\section*{Drain coupling of a floating-gate cell corrected for barrier lowering}

\subsection*{Statement}

An n-channel floating-gate cell has control-gate voltage $V_G$, drain voltage $V_D$, floating-gate potential $V_F$ and stored charge $Q$. Source and body are grounded. Its dummy transistor is the same structure with a contact to the floating gate, so that $V_F$ is applied directly. The threshold of either device is the gate voltage at which the drain current equals a fixed criterion $I_c$; it is written $V_T$ for the cell and $V_T^{d}$ for the dummy. The gate and drain coupling coefficients are
\begin{equation}
a_G=\left(\frac{\partial V_F}{\partial V_G}\right)_{V_D,Q},\qquad
a_D=\left(\frac{\partial V_F}{\partial V_D}\right)_{V_G,Q},
\label{eq:def}
\end{equation}
evaluated at the cell threshold. Three premises are used.
\begin{enumerate}
\item Cell and dummy carry the same differentiable current $I(V_F,V_D)$, with $\partial I/\partial V_F>0$, and are read at the same $I_c$.
\item The charge $Q$ stays constant during the measurement, and $V_F$ is a differentiable function of $V_G$ and $V_D$ with $a_G>0$.
\item Drain-induced barrier lowering reduces the dummy threshold as $V_T^{d}=V_{T0}-sV_D$, with constant $V_{T0}$ and $s$.
\end{enumerate}
The cell threshold then obeys
\begin{equation}
\frac{dV_T}{dV_D}=-\frac{a_D+s}{a_G}.
\label{eq:slope}
\end{equation}
With $m=-dV_T/dV_D$, the capacitive drain coupling follows from
\begin{equation}
a_D=a_G\,m-s,\qquad a_G=\frac{S_d}{S_c}.
\label{eq:extract}
\end{equation}
Here $S_d$ and $S_c$ are the swings of dummy and cell, in gate voltage per decade of current, taken at $I_c$ and at the same $V_D$. The uncorrected estimate $a_Gm$ exceeds $a_D$ by $s$, that is, by the factor $1+s/a_D$.

\subsection*{Proof}

Since $I$ increases with $V_F$, the condition $I=I_c$ fixes a single value of $V_F$ at each $V_D$. By the first premise this value is the dummy threshold, so
\begin{equation}
V_F(V_T,V_D,Q)=V_{T0}-sV_D .
\label{eq:match}
\end{equation}
Differentiation with respect to $V_D$ at constant $Q$ gives $a_G\,dV_T/dV_D+a_D=-s$, which is Eq.~\eqref{eq:slope}. At constant $V_D$ the chain rule gives
\begin{equation}
\frac{1}{S_c}=\frac{\partial\log_{10}I}{\partial V_G}
=a_G\,\frac{\partial\log_{10}I}{\partial V_F}=\frac{a_G}{S_d},
\end{equation}
which completes Eq.~\eqref{eq:extract}.

\subsection*{Two-node model}

The model has one node for the floating gate and one for the top of the barrier between source and drain, whose potential is $\psi$. Six constant, positive capacitances connect them to each other and to the terminals. The floating gate couples through $C_G$ to the control gate, through $C_D$ to the drain, through $C_S$ to ground and through $C_{ox}$ to the barrier node. The barrier node couples through $C_B$ to ground and through $C_J$ to the drain. The capacitance $C_J$ represents the reach of a deep drain junction into the channel.

The channel is taken to be in the subthreshold regime, with its mobile charge omitted from the electrostatics. Fixed charges and built-in potentials are absorbed into the zeros of $\psi$ and $Q$. For $V_D>0$ the current is taken as thermal emission from the source over the barrier, with no return flow from the drain:
\begin{equation}
I=I_0\,e^{\psi/\phi_t},\qquad \phi_t=\frac{k_BT}{q}.
\label{eq:current}
\end{equation}
Here $I_0$ is a constant, $T$ the temperature and $q$ the elementary charge. Threshold is reached at $\psi=\psi_T=\phi_t\ln(I_c/I_0)$.

Charge balance on the two nodes reads
\begin{align}
C_TV_F-C_{ox}\psi&=C_GV_G+C_DV_D+Q,\label{eq:nodeF}\\
-C_{ox}V_F+C_\Sigma\psi&=C_JV_D,\label{eq:nodeB}
\end{align}
where $C_T=C_G+C_D+C_S+C_{ox}$ and $C_\Sigma=C_{ox}+C_J+C_B$.

\paragraph{Dummy.} With $V_F$ applied, Eq.~\eqref{eq:nodeB} determines $\psi$. Setting $\psi=\psi_T$ gives a threshold of the form required by the third premise, with
\begin{equation}
V_{T0}=\frac{C_\Sigma}{C_{ox}}\psi_T,\qquad
s=\frac{C_J}{C_{ox}},\qquad
S_d=\frac{C_\Sigma}{C_{ox}}\,\phi_t\ln 10 .
\label{eq:dummy}
\end{equation}

\paragraph{Cell.} The determinant $\Delta=C_TC_\Sigma-C_{ox}^2$ of the two node equations is positive, because $C_T$ and $C_\Sigma$ both exceed $C_{ox}$. The solution is
\begin{align}
V_F&=\frac{C_\Sigma(C_GV_G+Q)+(C_\Sigma C_D+C_{ox}C_J)V_D}{\Delta},\label{eq:VF}\\
\psi&=\frac{C_{ox}(C_GV_G+Q)+(C_{ox}C_D+C_TC_J)V_D}{\Delta}.\label{eq:psi}
\end{align}
Setting $\psi=\psi_T$ in Eq.~\eqref{eq:psi} gives the threshold and its drain slope:
\begin{equation}
V_T=\frac{\Delta\,\psi_T}{C_{ox}C_G}-\frac{Q}{C_G}-mV_D,\qquad
m=\frac{C_{ox}C_D+C_TC_J}{C_{ox}C_G}.
\label{eq:VT}
\end{equation}
The slope is independent of $Q$ and of $I_c$. Equations~\eqref{eq:current} and \eqref{eq:psi} give the swing $S_c=\Delta\,\phi_t\ln 10/(C_{ox}C_G)$.

\paragraph{Comparison with the general statement.} The derivatives of Eq.~\eqref{eq:VF} are
\begin{equation}
a_G=\frac{C_\Sigma C_G}{\Delta},\qquad
a_D=\frac{C_\Sigma C_D+C_{ox}C_J}{\Delta}.
\label{eq:coeff}
\end{equation}
The first equals $S_d/S_c$. When $s$ is added to the second, the terms in $C_{ox}^2C_J$ cancel:
\begin{equation}
a_D+s=\frac{C_\Sigma\,(C_{ox}C_D+C_TC_J)}{C_{ox}\Delta}=a_G\,m .
\label{eq:sum}
\end{equation}
The slope found by solving the network is therefore identical to Eq.~\eqref{eq:slope} for any values of the six capacitances.

\subsection*{Numerical example}

The assumed model parameters are $C_G=0.60$~fF, $C_D=0.05$~fF, $C_S=0.05$~fF, $C_{ox}=0.30$~fF, $C_J=0.06$~fF, $C_B=0.14$~fF and $I_0=1$~fA. They give $C_T=1$~fF and $C_\Sigma=0.500$~fF. At $T=300$~K and $I_c=100$~nA, threshold lies at $\psi_T=0.476$~V. The table lists the thresholds of the dummy, of the neutral cell and of a cell programmed to $Q=-1.2$~fC.

\begin{center}
\begin{tabular}{cccc}
\hline
$V_D$ (V) & $V_T^{d}$ (V) & $V_T$, neutral (V) & $V_T$, programmed (V)\\
\hline
0.5 & 0.6937 & 0.8764 & 2.8764\\
1.0 & 0.5937 & 0.6680 & 2.6680\\
1.5 & 0.4937 & 0.4597 & 2.4597\\
\hline
\end{tabular}
\end{center}

The dummy column gives $s=0.2000$, and either cell column gives $m=0.4167$. The swings are $S_d=99.21$~mV and $S_c=135.6$~mV per decade, so $a_G=0.7317$. Equation~\eqref{eq:extract} yields
\begin{equation}
a_D=0.3049-0.2000=0.1049,
\end{equation}
in agreement with the value 0.1049 from Eq.~\eqref{eq:coeff}. Without the subtraction, the drain coupling of this model cell is overestimated by a factor of 2.91.

The plot below shows the uncorrected estimate $a_Gm$, the dummy slope $s$ and the drain coupling $a_D$ as functions of $C_J$, with the other five capacitances held at their assumed values and the example marked at $C_J=0.06$~fF. The estimate equals $a_D$ only at $C_J=0$, where the dummy shows no barrier lowering. As $C_J$ grows, $a_D$ rises slowly, and most of the rise in $a_Gm$ comes from $s=C_J/C_{ox}$, the gap between the two.

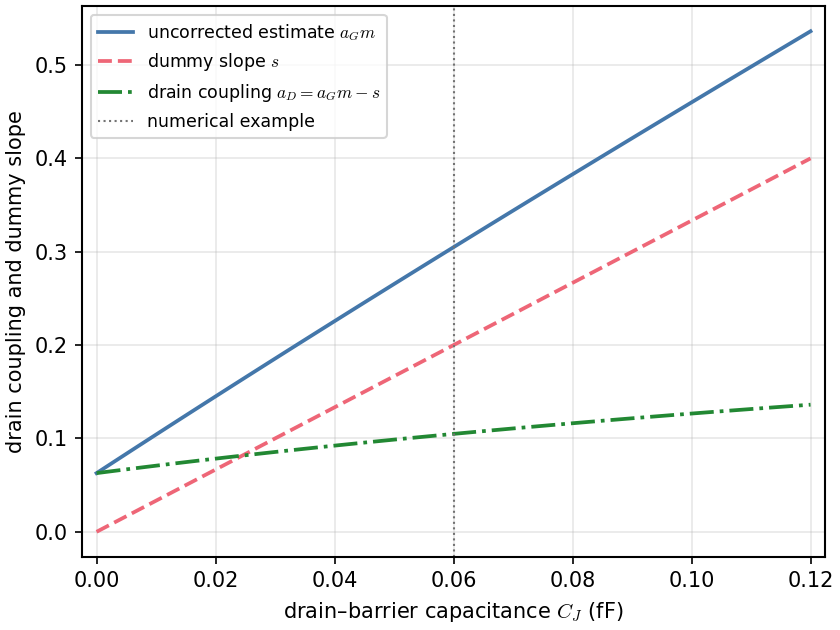

The same factor governs the sensitivity to the gate coefficient. Replacing $a_G$ by $a_G(1+\epsilon)$ in Eq.~\eqref{eq:extract} changes $a_D$ by the fraction $(1+s/a_D)\epsilon$. An error of 2\% in $a_G$ thus becomes 5.8\% in $a_D$.

\subsection*{Coefficients at fixed barrier potential}

The coefficients of Eq.~\eqref{eq:def} let $\psi$ respond to the terminals, so $a_D$ contains the capacitive path from the drain through $C_J$ and $C_{ox}$. Holding $\psi$ fixed in Eq.~\eqref{eq:nodeF} defines a second pair, $\hat a_G=C_G/C_T$ and $\hat a_D=C_D/C_T$. In these terms Eq.~\eqref{eq:VT} reads $m=(\hat a_D+s)/\hat a_G$, the same form as before, because $\psi$ stays at $\psi_T$ along the threshold line. With $\kappa=C_{ox}^2/(C_TC_\Sigma)$ the two pairs are related by
\begin{equation}
a_G=\frac{\hat a_G}{1-\kappa},\qquad
a_D+s=\frac{\hat a_D+s}{1-\kappa}.
\label{eq:pairs}
\end{equation}
The subtraction therefore returns the drain coefficient that belongs to the gate coefficient inserted. In the example $\kappa=0.180$. Inserting $\hat a_G=0.600$ returns $\hat a_D=0.0500$, whereas inserting the swing ratio returns $a_D=0.105$.

\subsection*{Why the dummy slope is needed}

Consider the change
\begin{equation}
\begin{aligned}
C_D&\to C_D-\delta, & C_S&\to C_S+\delta,\\
C_J&\to C_J+\frac{C_{ox}}{C_T}\delta,\qquad & C_B&\to C_B-\frac{C_{ox}}{C_T}\delta,
\end{aligned}
\label{eq:trade}
\end{equation}
with $\delta$ limited so that no capacitance becomes negative. It preserves $C_T$, $C_\Sigma$, $\Delta$ and $C_{ox}C_D+C_TC_J$. By Eqs.~\eqref{eq:current} and \eqref{eq:psi}, the cell current is then unchanged at every $V_G$, $V_D$ and $Q$. Yet $s$ rises by $\delta/C_T$ and $a_D$ falls by the same amount.

In the example, $\delta=C_D$ removes the direct capacitance between drain and floating gate and gives $s=0.250$ and $a_D=0.0549$, with the same $a_G$ and the same $m=0.4167$. At known $a_G$, the current of the model cell fixes the sum $a_D+s$ but cannot divide it between its two terms. The dummy slope supplies $s$ and so determines $a_D$.